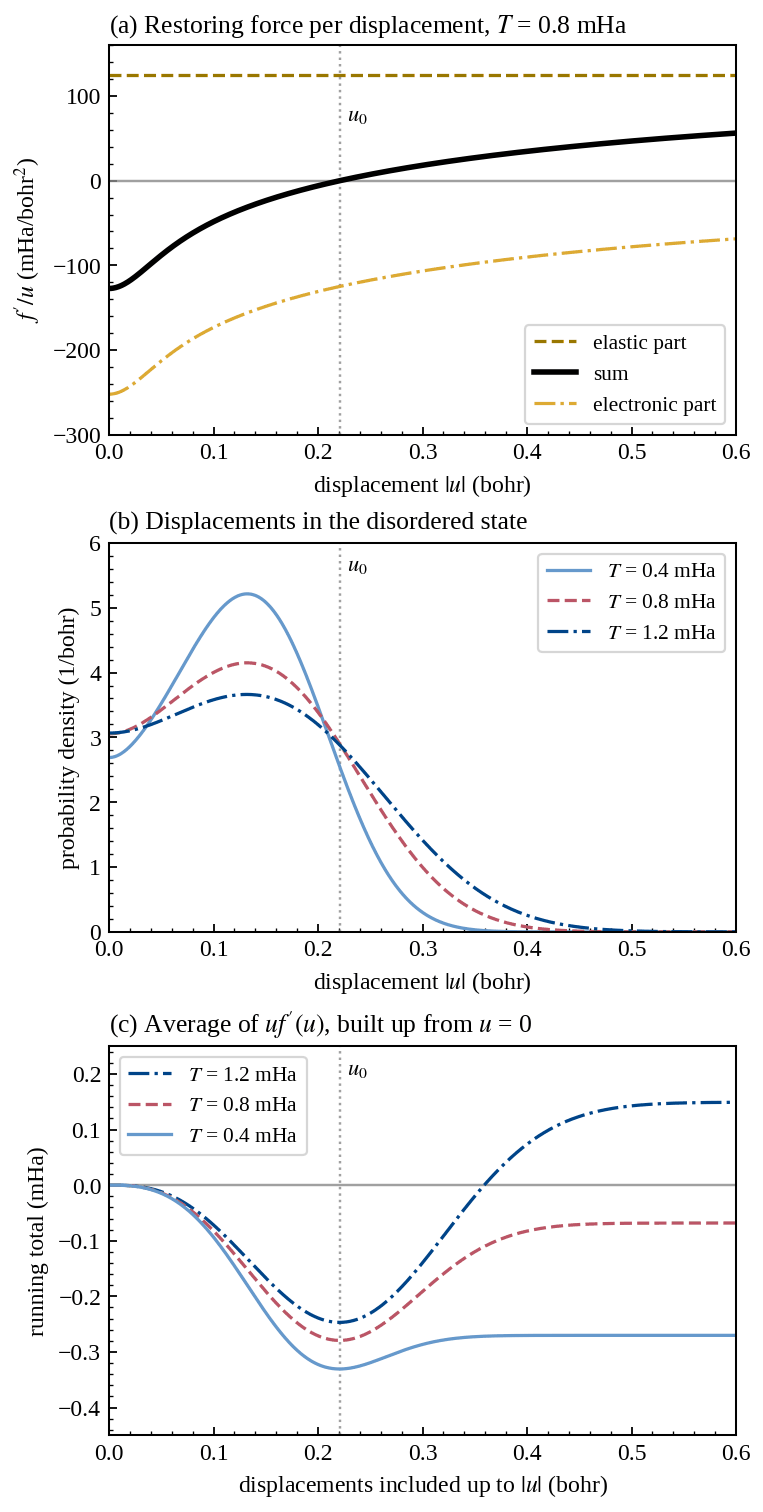

**Problem.** In a model charge-density-wave crystal, each cell has a displacement $u$ and a free energy $f(u,T)$ from elasticity and electrons. A coupling $J=31.25$ mHa/bohr², equal between all cells, favours a common displacement. Ions are classical, and $k_B=1$. Panels (b) and (c) describe the state with zero mean displacement, whether or not it is stable. Estimate the ordering temperature $T_c$ and the root-mean-square displacement there.

**Solution.** In the disordered state, $u$ has the weight $e^{-(f+Ju^2/2)/T}$. Integration by parts gives

$$\langle uf'\rangle+J\langle u^2\rangle=T .$$

Mean-field theory puts the instability towards order at $J\langle u^2\rangle=T_c$, so there $\langle uf'\rangle=0$.

The full average is the height of the right-hand plateau in (c). Read the three plateaus: they rise in nearly equal steps, so linear interpolation is safe. The zero falls a little under a third of the way from the dashed curve's temperature to the dash-dotted one's:

$$T_c\approx0.93\ \text{mHa}\approx290\ \text{K}.$$

The displacement follows:

$$u_{\rm rms}=\sqrt{\frac{T_c}{J}}=\sqrt{\frac{0.93}{31.25}}\approx0.17\ \text{bohr}.$$

**Interpretation.** Mark this value in (a). The black curve is still negative there, yet the average of $uf'$ vanishes. The reason is the weighting: $uf'=u^2(f'/u)$. Compare the black curve at 0.1 and 0.3 bohr, multiplying each reading by $u^2$. The outer point wins by more than a factor of three, although its $f'/u$ is smaller in size. A modest tail beyond $u_0$ can therefore balance the many cells inside it.

Heating supplies that tail, as (b) shows, while the minima in (c) stay at $u_0$. A static calculation instead waits for $f'/u$ to reach zero at $u=0$, which in this model takes 6.14 mHa, more than six times $T_c$. Both temperatures belong to a model whose electronic gap depends only on the local $|u|$; they don't predict those of a particular compound.